# Scale invariance of trench profiles and the test for true aspect-ratio dependence

## Result

A long trench of width $w$ and depth $d=Aw$ receives metal at the flat-field growth rate $V$. Its cross-section evolves by ballistic deposition and by surface diffusion with coefficient $B$ (length⁴/time). The surface height $z$ then has the form

$$\frac{z}{w}=F\!\left(\frac{x}{w},\,\tau;\,A,\,\beta\right),\qquad \tau=\frac{Vt}{w},\qquad \beta=\frac{B}{Vw^{3}} .$$

For $B=0$ the group $\beta$ drops out. Enlarging the trench and the deposition time by the same factor $\lambda$ then enlarges the whole profile by $\lambda$.

**Test.** Take trenches with equal $A$ and different $w$, deposit at the same $V$ for times proportional to $w$, and compare a dimensionless coverage quantity. If it differs, it is not a function of $A$ and $\tau$ alone, and a further length takes part.

**Premises.** The arriving flux has the same angular distribution over the whole feature and is constant in time. Atoms travel in straight lines. The deposition rate depends on local fluxes and angles. The evolution law fixes the profile uniquely once the initial surface is given.

## Problem

Aluminium is sputtered onto two long trenches with vertical walls, both with $A=d/w=$ 1. The wide trench has $w_1=$ 4000 nm and the narrow one $w_2=$ 1000 nm. The flat-field growth rate is $V=$ 10 nm/s and the temperature is $T=$ 700 K. The wide trench is coated for $t_1=$ 40 s.

The arriving flux per solid angle, counted on a horizontal area, is proportional to the cosine of the angle from the vertical. Every atom sticks where it lands, until surface diffusion moves it.

The film is a model film with these assumed parameters:

| Quantity | Assumed value |
|---|---|
| surface diffusivity $D_s$ at $T$ | 3 × 10⁻⁶ cm²/s |
| isotropic surface energy $\gamma$ | 1 J/m² |
| atomic volume $\Omega$ | 0.017 nm³ |
| density of mobile surface atoms $\nu_s$ | 12 nm⁻² |
| activation energy $E$ of $D_s$ | 0.8 eV |

The floor is treated in the thin-film model: shadows are those of the empty trench, floor slopes are small, and at both floor corners the film has zero slope and no diffusion current.

Let $h(x,t)$ be the film thickness on the floor, $0\le x\le w$. Two quantities describe it: the mean thickness $\bar h$ and the bow

$$b=-\frac{2}{w}\int_0^w h\,\cos\frac{2\pi x}{w}\,dx .$$

The corresponding part of the film, $-b\cos(2\pi x/w)$, is higher at the centre than at the corners by $2b$.

1. Find the deposition time for the narrow trench that makes the test valid.
2. Find $\bar h/(Vt)$ and $b/w$ for both trenches, and decide which quantity shows true aspect-ratio dependence.
3. Find the width at which surface diffusion halves the ballistic bow, at the same $A$ and $\tau$.
4. Find a growth rate, or alternatively a temperature, that makes the narrow profile a reduced copy of the wide one.

## Solution

### 1. The scaling law and the deposition time

**Surface diffusion.** Let $s$ be arc length along the cross-section and $\kappa$ its curvature, positive where the solid is convex. The normal velocity due to surface diffusion is

$$v_n=B\,\frac{\partial^2\kappa}{\partial s^2},\qquad B=\frac{D_s\gamma\Omega^2\nu_s}{k_BT}.$$

*Proof.* Curvature raises the chemical potential of a surface atom by $\mu=\gamma\Omega\kappa$. By the Nernst–Einstein relation the atoms drift at $-(D_s/k_BT)\,\partial\mu/\partial s$, so the current per unit trench length is $J=-(\nu_sD_s/k_BT)\,\partial\mu/\partial s$. Conservation of atoms gives $v_n=-\Omega\,\partial J/\partial s$, which is the stated law. The units of $B$ are (m²/s)(J/m²)(m⁶)(m⁻²)/J = m⁴/s. ∎

With the data, $B=$ 1.08 × 10⁸ nm⁴/s.

**Scaling.** The full law is

$$v_n=V\,G+B\,\frac{\partial^2\kappa}{\partial s^2},$$

where $G$ is the local deposition rate divided by $V$.

*Proof of the result.* Magnify a surface by $\lambda$. Normals, angles and blocked lines of sight stay the same, so $G$ at corresponding points is unchanged. Curvature is divided by $\lambda$, and its second derivative along the arc by $\lambda^3$.

Now let time run slower by the same factor, so that the new surface at time $t$ is $\lambda$ times the old surface at time $t/\lambda$. Displacements and times both grow by $\lambda$, so velocities are unchanged. The new surface therefore obeys the same law with $B$ replaced by $\lambda^3B$. For $B=0$ this is a symmetry.

For general $B$, measure lengths in $w$ and times in $w/V$. The law becomes

$$\hat v_n=G+\beta\,\frac{\partial^2\hat\kappa}{\partial\hat s^2},$$

and the initial trench is described by $A$. Uniqueness then gives $z/w=F(x/w,\tau;A,\beta)$. ∎

The same division by $w$ treats other lengths. A gas mean free path $\ell$ that attenuates a flux by $e^{-r/\ell}$ over a path $r$ enters as $\ell/w$. A mask of fixed thickness $m$ belongs to the initial surface and enters as $m/w$. Both are absent from the present problem.

**Deposition time.** Equal $\tau$ at equal $V$ requires

$$t_2=t_1\frac{w_2}{w_1}=\text{ }$$

10.0 s. Both trenches then have $\tau=$ 0.100. The flat-field thicknesses $Vt$ are 400 nm and 100 nm.

### 2. Mean coverage and bow

**Flux on the floor.** With $u=x/w$, the local rate divided by $V$ is

$$f(u)=\frac12\left[\frac{u}{\sqrt{u^2+A^2}}+\frac{1-u}{\sqrt{(1-u)^2+A^2}}\right].$$

*Proof.* Describe a direction by its angle $\varphi$ out of the cross-section plane and by the angle $\theta$ between its projection on that plane and the vertical. The cosine to the vertical is $\cos\varphi\cos\theta$, and the solid angle is $\cos\varphi\,d\varphi\,d\theta$. The normalised flux is therefore

$$\frac{1}{\pi}\cos\theta\,d\theta\int_{-\pi/2}^{\pi/2}\cos^2\varphi\,d\varphi=\frac12\cos\theta\,d\theta .$$

The upper edges of the walls limit $\theta$ to the interval from $-\arctan(u/A)$ to $\arctan[(1-u)/A]$. Integration gives $f$. ∎

**Equation for the film.** For small slopes $\kappa=-\partial^2h/\partial x^2$, so

$$\frac{\partial h}{\partial t}=V f\!\left(\frac{x}{w}\right)-B\,\frac{\partial^4h}{\partial x^4},\qquad h(x,0)=0 .$$

At $x=0$ and $x=w$ the corner conditions are $\partial h/\partial x=0$ and $\partial^3h/\partial x^3=0$.

**Mean coverage.** The mean obeys

$$\frac{\bar h}{Vt}=\sqrt{1+A^2}-A .$$

*Proof.* Averaged over the floor, the diffusion term becomes a difference of third derivatives at the corners, which is zero. Hence $\bar h=Vt\int_0^1f\,du$. The two terms of $f$ have equal integrals by the exchange $u\to1-u$, so

$$\int_0^1f\,du=\int_0^1\frac{u\,du}{\sqrt{u^2+A^2}}=\sqrt{1+A^2}-A .\qquad ∎$$

**Bow.** The bow obeys

$$\frac{b}{w}=\tau\,P(A)\,g(\sigma),\qquad g(\sigma)=\frac{1-e^{-\sigma}}{\sigma},\qquad \sigma=16\pi^4\beta\tau,$$

$$P(A)=\frac1\pi\int_0^1\frac{A^2\sin(2\pi u)}{(u^2+A^2)^{3/2}}\,du .$$

*Proof.* Multiply the film equation by $-(2/w)\cos(kx)$ with $k=2\pi/w$, and integrate over the floor. Four integrations by parts move the derivatives from $h$ to the cosine. The boundary terms vanish, because at both corners $\partial h/\partial x$, $\partial^3h/\partial x^3$ and $\sin(kx)$ are zero. This leaves

$$\frac{db}{dt}=VP-Bk^4b,\qquad P=-2\int_0^1f(u)\cos(2\pi u)\,du .$$

The exchange $u\to1-u$ again makes the two terms of $f$ contribute equally:

$$P=-2\int_0^1\frac{u}{\sqrt{u^2+A^2}}\cos(2\pi u)\,du .$$

One integration by parts gives the stated form of $P$. The factor multiplying the sine there decreases with $u$, so the positive half-wave outweighs the negative one and $P>0$: the centre is thicker than the corners.

The solution that starts from $b=0$ is

$$b=VP\int_0^te^{-Bk^4(t-t')}\,dt'=VtP\,\frac{1-e^{-Bk^4t}}{Bk^4t}.$$

Finally $Bk^4t=16\pi^4Bt/w^4=16\pi^4\beta\tau$, since $\beta\tau=Bt/w^4$. ∎

**Numbers.** For the narrow trench,

$$\beta_2=\frac{B}{Vw_2^3}$$

is (1.08 × 10⁸ nm⁴/s) / [(10 nm/s)(1000 nm)³] = 0.0108. The aspect ratio gives $P=$ 0.0391. The same steps for both trenches yield:

| Quantity | Wide trench | Narrow trench |
|---|---|---|
| $w$ (nm) | 4000 | 1000 |
| $t$ (s) | 40 | 10.0 |
| $\beta$ | 1.68 × 10⁻⁴ | 0.0108 |
| $\sigma$ | 0.0262 | 1.68 |
| $g(\sigma)$ | 0.987 | 0.485 |
| $\bar h$ (nm) | 166 | 41.4 |
| $\bar h/(Vt)$ | 0.414 | 0.414 |
| $b$ (nm) | 15.4 | 1.90 |
| $b/w$ | 0.00386 | 0.00190 |

The mean coverage passes the test: in this model it is a function of $A$ alone. The scaled bow fails. In the narrow trench it is 0.491 times its value in the wide trench, although $A$ and $\tau$ are equal.

The two outcomes are compatible. Surface diffusion redistributes metal along the floor and leaves its total unchanged, so the mean coverage does not respond to $\beta$. Its passing the test therefore does not show that surface diffusion is absent.

A comparison at fixed depth and fixed time would not settle the question. Changing $w$ alone changes $A$, $\tau$ and $\beta$ together.

### 3. The width at which the bow is halved

At fixed $A$ and $\tau$, the ballistic bow is $b/w=\tau P$, because $g\to1$ as $\sigma\to0$. It is halved at

$$w_{1/2}=\left(\frac{16\pi^4\tau B}{V\sigma_{1/2}}\right)^{1/3},\qquad g(\sigma_{1/2})=\frac12 .$$

*Proof.* Writing $g(\sigma)=\int_0^1e^{-\sigma v}\,dv$ shows that $g$ decreases steadily with $\sigma$, so $\sigma_{1/2}$ is unique. Solving $\sigma_{1/2}=16\pi^4\tau B/(Vw^3)$ for $w$ gives the formula. ∎

The root is $\sigma_{1/2}=$ 1.59, and $w_{1/2}=$ 1020 nm. Narrower trenches have larger $\sigma$ and lose more than half of the ballistic bow.

The plot below shows the scaled bow $b/w$ against the trench width at fixed $A=$ 1, $\tau=$ 0.100, $V=$ 10 nm/s and $T=$ 700 K. The wide trench lies close to the ballistic value $\tau P$, which has no dependence on $w$, while the narrow one lies near $w_{1/2}$, on the steep part of the curve.

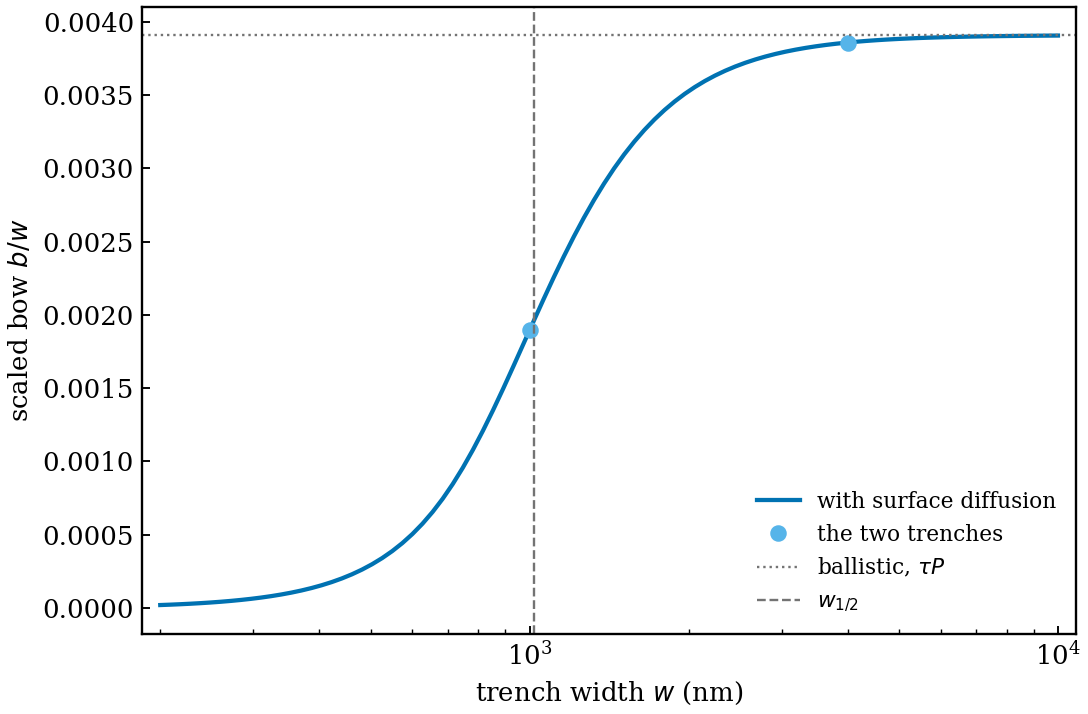

The length that competes with $w$ is $L_B=(B/V)^{1/3}=$ 221 nm, in terms of which $\beta=(L_B/w)^3$.

### 4. Restoring similarity

The narrow profile is a reduced copy of the wide one if $A$, $\tau$ and $\beta$ all agree. Since $A$ is already equal, the ratio $B/V$ must fall by the factor $(w_1/w_2)^3=$ 64.0.

**By growth rate.** At unchanged temperature,

$$V'=V\left(\frac{w_1}{w_2}\right)^3,\qquad t'=\frac{\tau w_2}{V'} .$$

This gives $V'=$ 640 nm/s and $t'=$ 0.156 s. The bow becomes 3.86 nm, and $b/w_2=$ 0.00386 agrees with the wide trench.

**By temperature.** Keep $V$ and $t_2$, and let $D_s\propto e^{-E/k_BT}$ with $\gamma$, $\Omega$ and $\nu_s$ constant. The new temperature is $T'=T/y$, where $y>1$ solves

$$\ln y-\frac{E}{k_BT}(y-1)=3\ln\frac{w_2}{w_1}.$$

*Proof.* The coefficient $B$ is proportional to $D_s/T$, so

$$\frac{B(T')}{B(T)}=y\,\exp\!\left[-\frac{E}{k_BT}(y-1)\right].$$

Setting this ratio to $(w_2/w_1)^3$ and taking logarithms gives the equation. Here $E/(k_BT)=$ 13.3 exceeds 1, so the left side falls steadily for $y\ge1$, from zero without lower bound. There is one root. ∎

The root is $y=$ 1.34, which gives $T'=$ 524 K. The coefficient drops to $B(T')=$ 1.68 × 10⁶ nm⁴/s, and $\beta$ in the narrow trench becomes 1.68 × 10⁻⁴, the value of the wide trench.

## Answers

1. The narrow trench is coated for 10.0 s.
2. The mean floor coverage is 0.414 in both trenches and shows true aspect-ratio dependence. The scaled bow is 0.00386 in the wide trench and 0.00190 in the narrow one, so it also depends on $\beta$.
3. Surface diffusion halves the ballistic bow at a width of 1020 nm.
4. Similarity returns at a growth rate of 640 nm/s with a deposition time of 0.156 s, or at 524 K with the original growth rate and the time from part 1.

These values belong to the model film with the assumed parameters.